Density matrices of a Slater determinant

The one-particle density matrix of a Slater determinant is a projector onto its occupied orbitals. It fixes the two-particle density matrix, and with it the exchange energy.

PREMISES AND CONVENTIONS

x = (r, s) combines position and spin, and ∫dx means integration over r and summation over s. Let φ₁, …, φ_N be orthonormal spin orbitals, ∫dx φᵢ∗(x) φⱼ(x) = δᵢⱼ, with N ≥ 2. The normalised determinant is

Φ(x₁, …, x_N) = (N!)^(−1/2) Σ_A sgn(A) φ_A(1)(x₁) … φ_A(N)(x_N),

where A runs over all permutations of 1, …, N. The reduced density matrices are normalised to N and N(N − 1):

γ(x, x′) = N ∫dx₂…dx_N Φ(x, x₂, …, x_N) Φ∗(x′, x₂, …, x_N)

Γ(x₁, x₂; x₁′, x₂′) = N(N − 1) ∫dx₃…dx_N Φ(x₁, x₂, x₃, …, x_N) Φ∗(x₁′, x₂′, x₃, …, x_N)

Their diagonals are the spin-resolved density n(x) = γ(x, x) and the pair density P(x₁, x₂) = Γ(x₁, x₂; x₁, x₂). The general energy formulas use Hartree atomic units, and the Coulomb integrals are taken to be finite.

STEP 1. THE ONE-PARTICLE DENSITY MATRIX

Insert the expansion of Φ with permutation A and that of Φ∗ with permutation B. By orthonormality, the integrals over x₂, …, x_N give zero unless A(j) = B(j) for j = 2, …, N. Two permutations that agree in N − 1 places agree in the last one too, so B = A and the product of signs is +1. For each i there are (N − 1)! permutations with A(1) = i. The prefactor is N (N − 1)!/N! = 1, hence

γ(x, x′) = Σᵢ φᵢ(x) φᵢ∗(x′).

Exchanging the arguments gives γ(x′, x) = γ(x, x′)∗, so γ is Hermitian.

STEP 2. TRACE AND IDEMPOTENCY

Normalisation of the orbitals gives the trace:

∫dx γ(x, x) = Σᵢ ∫dx |φᵢ(x)|² = N.

Orthonormality gives the square:

∫dx″ γ(x, x″) γ(x″, x′)
= Σᵢⱼ φᵢ(x) [∫dx″ φᵢ∗(x″) φⱼ(x″)] φⱼ∗(x′)
= Σᵢ φᵢ(x) φᵢ∗(x′)
= γ(x, x′).

Thus γ² = γ. An eigenvalue λ of γ obeys λ² = λ, so each occupation number is 0 or 1.

STEP 3. UNITARY MIXING OF OCCUPIED ORBITALS

Let φᵢ′ = Σⱼ φⱼ Wⱼᵢ with a unitary N × N matrix W. Then

Σᵢ φᵢ′(x) φᵢ′∗(x′) = Σⱼₖ φⱼ(x) φₖ∗(x′) Σᵢ Wⱼᵢ Wₖᵢ∗ = Σⱼ φⱼ(x) φⱼ∗(x′),

because W W† = 1. The density matrix is unchanged. The determinant itself becomes Φ′ = det(W) Φ by the product rule for determinants, and |det(W)| = 1, so Φ changes by a phase factor.

STEP 4. THE TWO-PARTICLE DENSITY MATRIX

Use the same double expansion in Γ. The integrals over x₃, …, x_N now require A(j) = B(j) for j = 3, …, N. Two labels remain, i = A(1) and j = A(2), and B can place them in two ways:

• B(1) = i and B(2) = j, with sign product +1;
• B(1) = j and B(2) = i, with sign product −1.

For each ordered pair i ≠ j there are (N − 2)! permutations A. The prefactor is N(N − 1)(N − 2)!/N! = 1, so

Γ(x₁, x₂; x₁′, x₂′) = Σ_(i≠j) φᵢ(x₁) φⱼ(x₂) [φᵢ∗(x₁′) φⱼ∗(x₂′) − φⱼ∗(x₁′) φᵢ∗(x₂′)].

The bracket vanishes for i = j, so those terms may be added to the sum. Both sums then factorise:

Γ(x₁, x₂; x₁′, x₂′) = γ(x₁, x₁′) γ(x₂, x₂′) − γ(x₁, x₂′) γ(x₂, x₁′).

The two-particle density matrix is therefore an antisymmetrised product of one-particle density matrices. Setting x₁′ = x₁ and x₂′ = x₂ and using Hermiticity gives the pair density:

P(x₁, x₂) = n(x₁) n(x₂) − |γ(x₁, x₂)|².

At x₁ = x₂ it vanishes, since γ(x₁, x₁) = n(x₁). Idempotency supplies its sum rule:

∫dx₂ |γ(x₁, x₂)|² = ∫dx₂ γ(x₁, x₂) γ(x₂, x₁) = n(x₁),

and therefore ∫dx₂ P(x₁, x₂) = (N − 1) n(x₁).

STEP 5. THE EXCHANGE ENERGY

The electron repulsion is a sum over N(N − 1)/2 pairs. Since |Φ|² is symmetric under exchange of particles, each pair contributes equally:

⟨Φ| Σ_(i<j) 1/rᵢⱼ |Φ⟩ = ½ ∫∫dx₁dx₂ P(x₁, x₂)/r₁₂.

The product n(x₁) n(x₂) yields the Hartree energy

E_H = ½ ∫∫dx₁dx₂ n(x₁) n(x₂)/r₁₂.

The exchange energy is defined as the repulsion expectation value minus E_H. In Kohn-Sham theory Φ is the Kohn-Sham determinant. The pair density of step 4 gives

E_x = −½ ∫∫dx₁dx₂ |γ(x₁, x₂)|²/r₁₂.

The integrand is non-negative, and the sum rule gives ∫∫dx₁dx₂ |γ|² = N > 0. Hence E_x < 0.

STEP 6. CLOSED SHELLS

Let N/2 orthonormal spatial orbitals ψₐ each hold one electron of either spin. Then γ(rs, r′s′) = δ_ss′ p(r, r′) with p(r, r′) = Σₐ ψₐ(r) ψₐ∗(r′). The spin sum over δ_ss′ contributes a factor 2, so

E_x = −∫∫d³r d³r′ |p(r, r′)|²/|r − r′|.

Here p is the density matrix of one spin. It is idempotent with trace N/2.

NUMERICAL ILLUSTRATION: THE HÜCKEL π DENSITY MATRIX OF BENZENE

The model has six π electrons on six equivalent sites, j = 0, …, 5, at the corners of a regular hexagon. Each site carries one real function χⱼ, and these functions are orthonormal. The Hückel matrix has α on the diagonal and β < 0 between neighbours. Its normalised eigenvectors and eigenvalues are

vⱼ(q) = exp(iπqj/3)/√6,  ε(q) = α + 2β cos(πq/3),  q = 0, ±1, ±2, 3,

because the two neighbours of site j multiply vⱼ(q) by exp(iπq/3) and exp(−iπq/3). In this expression i is the imaginary unit. The levels in ascending order are α + 2β, α + β (twice), α − β (twice) and α − 2β. Six electrons doubly occupy q = 0 and q = ±1, so

pⱼₖ = Σ_q vⱼ(q) vₖ∗(q) = (1/6) [1 + 2 cos(π(j − k)/3)].

By step 3, real combinations of the pair q = ±1 give the same matrix. Its elements, with the pair density ¼ − pⱼₖ² for two electrons of the same given spin, are:

• same site: p = 1/2, pair density 0
• neighbours: p = 1/3, pair density 5/36
• second neighbours: p = 0, pair density 1/4
• opposite sites: p = −1/6, pair density 2/9

The trace is 6 × 1/2 = 3 per spin, or 6 in total. The diagonal of p² is 1/4 + 2 × 1/9 + 1/36 = 1/2, equal to the diagonal of p, as idempotency demands. The spin-summed matrix 2p has the elements 1, 2/3, 0 and −1/3.

For the energy, the model sets

∫∫d³r d³r′ χⱼ(r) χₘ(r) [e²/(4πε₀|r − r′|)] χₖ(r′) χₗ(r′) = δⱼₘ δₖₗ Vⱼₖ.

Inserting p(r, r′) = Σⱼₖ pⱼₖ χⱼ(r) χₖ(r′) into the closed-shell formula then gives E_x = −Σⱼₖ pⱼₖ² Vⱼₖ. Each site has two neighbours and one opposite site, and second neighbours drop out because their p is zero:

E_x = −6 [U/4 + 2V₁/9 + V₃/36] = −(3/2)U − (4/3)V₁ − (1/6)V₃.

U, V₁ and V₃ are the interactions on one site, between neighbours and between opposite sites. The interaction at distance d is assumed to be

V(d) = U/√(1 + (U d/κ)²),  κ = e²/(4πε₀),

with an assumed on-site value U = 11 eV and an assumed side length b = 1.4 Å. The distances b and 2b give V₁ = 7.51 eV and V₃ = 4.66 eV. The contributions to the exchange energy are

• same site: −16.5 eV
• neighbours: −10.0 eV
• opposite sites: −0.776 eV

and their sum is the exchange energy of this model:

E_x = −27.3 eV.

The exchange energy weakens as the hexagon grows, from −3U at b = 0 towards the same-site part −(3/2)U, and most of the change comes from the neighbours. The curves show E_x and its three contributions against the side length b, with the on-site value held at U = 11 eV and the density matrix unchanged. The vertical line marks the assumed b = 1.4 Å.

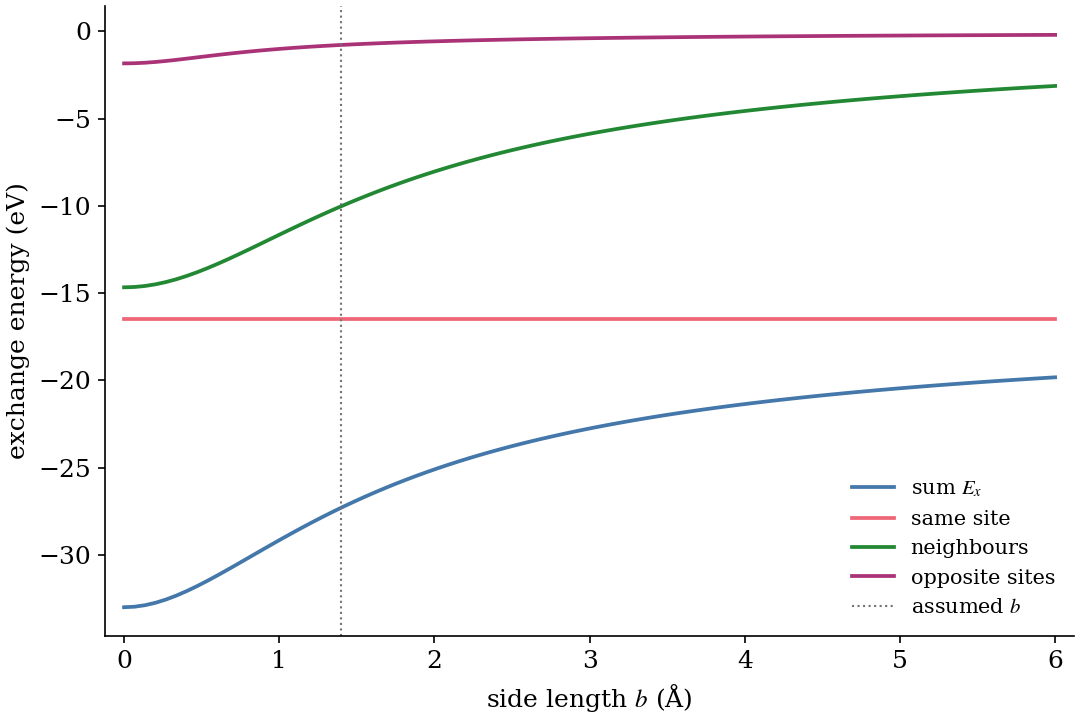

